# Quadratic radial defect density and the uniform Murphy law

A quadratic radial defect profile gives a uniform distribution of densities, because the density is linear in the enclosed area. This page solves a wafer of two equal-area zones in closed form, then compares it with the continuous profile.

## Premises and conventions

- The wafer is a disc of radius $R$, filled with dies up to its edge.
- The density of killer defects at radius $r$ is $D(r)=D_0(1+b\,r^2/R^2)$ with $b>0$. Thus $D_0$ is the density at the centre, not the wafer mean.
- $A$ is the critical area of a die: one killer defect in it makes the die fail.
- At a given density $D$, the number of killer defects in $A$ is Poisson distributed with mean $AD$, so the die yield is $e^{-AD}$.
- Dies are small compared with $R$. The density is then taken as constant over a die, and the average over dies as an average over area.

Write $\lambda=AD_0$ and $u=r^2/R^2$. The area fraction inside radius $r$ is $\pi r^2/\pi R^2=u$, so equal steps in $u$ are equal areas. In this variable the profile is a straight line, $AD=\lambda(1+bu)$ with $0\le u\le 1$.

The example is a logic wafer of diameter 300 mm with $\lambda=$ 0.2 and $b=$ 3.

## The two-zone wafer

Cut the wafer at $u=1/2$, that is, at $r=R/\sqrt2$, or 106 mm in the example. The inner disc and the outer ring have equal areas. Give each zone its own mean density. Since $D$ is linear in $u$, this is the density at the zone's midpoint in $u$:

$$AD_\text{in}=\lambda\left(1+\tfrac{b}{4}\right),\qquad AD_\text{out}=\lambda\left(1+\tfrac{3b}{4}\right).$$

| Zone | Area fraction | $AD$ | Die yield |
|---|---|---|---|
| Inner disc | 1/2 | 0.350 | 0.7047 |
| Outer ring | 1/2 | 0.650 | 0.5220 |

Two densities with equal weights form a discrete uniform distribution. The wafer yield is the mean of the two die yields:

$$Y_2=\tfrac12\left(e^{-AD_\text{in}}+e^{-AD_\text{out}}\right)=e^{-\lambda(1+b/2)}\cosh\frac{\lambda b}{4}.$$

For the example, $Y_2=$ 0.61337.

## Restoring the variation inside each zone

The two-zone wafer ignores the slope of $D$ within a zone. To restore it, let $v$ be the distance in $u$ from the zone's midpoint, so that $-1/4\le v\le 1/4$. In both zones the die yield at the midpoint density is then multiplied by the same factor:

$$2\int_{-1/4}^{1/4}e^{-\lambda b v}\,dv=\frac{\sinh q}{q},\qquad q=\frac{\lambda b}{4}.$$

Because the factor is common to both zones, it multiplies the whole wafer yield. With $2\sinh q\cosh q=\sinh 2q$,

$$Y=Y_2\,\frac{\sinh q}{q}=e^{-\lambda(1+b/2)}\,\frac{\sinh(\lambda b/2)}{\lambda b/2}.$$

Writing out the hyperbolic sine gives

$$\boxed{Y=e^{-AD_0}\,\frac{1-e^{-AD_0b}}{AD_0b}}$$

For the example, the factor is 1.0038 and $Y=$ 0.61567. Since $\sinh q>q$ for $q>0$, the two-zone yield lies below the continuous one, here by 0.37 % of $Y$.

## Comparison with the general statement

The area fraction with density at most $d$ is

$$u(d)=\frac{d-D_0}{D_0b},\qquad D_0\le d\le D_0(1+b).$$

It is linear in $d$, so the density of a randomly chosen die is uniformly distributed between $D_0$ and $D_0(1+b)$. Averaging the Poisson yield over this distribution gives the boxed result again:

$$Y=\frac{1}{D_0b}\int_{D_0}^{D_0(1+b)}e^{-Ad}\,dd.$$

This is the uniform Murphy law for a density range that starts at $D_0$.

The same construction with $N$ equal-area zones has midpoints $u_k=(k-\tfrac12)/N$, and the geometric series sums to

$$Y_N=\frac1N\sum_{k=1}^{N}e^{-\lambda(1+bu_k)}=e^{-\lambda(1+b/2)}\,\frac{\sinh(\lambda b/2)}{N\sinh(\lambda b/2N)}.$$

As $N\to\infty$, $N\sinh(\lambda b/2N)\to\lambda b/2$ and $Y_N\to Y$.

| Zones $N$ | Wafer yield | Shortfall relative to $Y$ (%) |
|---|---|---|
| 1 | 0.60653 | 1.5 |
| 2 | 0.61337 | 0.37 |
| 4 | 0.61509 | 0.094 |
| $\infty$ | 0.61567 | 0 |

## Which Murphy formula to use

If the uniform range starts at zero and has mean $\bar D$, it ends at $2\bar D$, and the law reads

$$Y_0=\frac{1-e^{-2A\bar D}}{2A\bar D}.$$

The radial profile has mean $\bar D=D_0(1+b/2)$, so $A\bar D=$ 0.500 in the example. Inserting this mean into the zero-based formula gives 0.63212, which is higher than $Y$. The two formulas share the mean but not the range: the profile's densities start at $D_0>0$. For this profile, use the boxed form with the centre density $D_0$ and the rise $b$.

The zero-based formula lies above the boxed law and the one-zone yield $Y_1$ lies below it, and both gaps widen as $\lambda$ grows. The three wafer yields are plotted on a logarithmic scale against $\lambda=AD_0$, with the rise held at $b=$ 3 and the same mean density in all three at each $\lambda$.

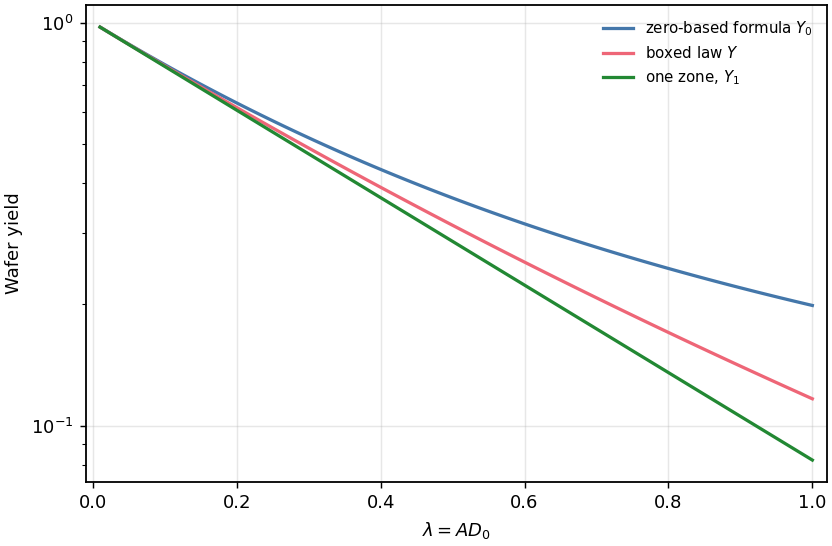

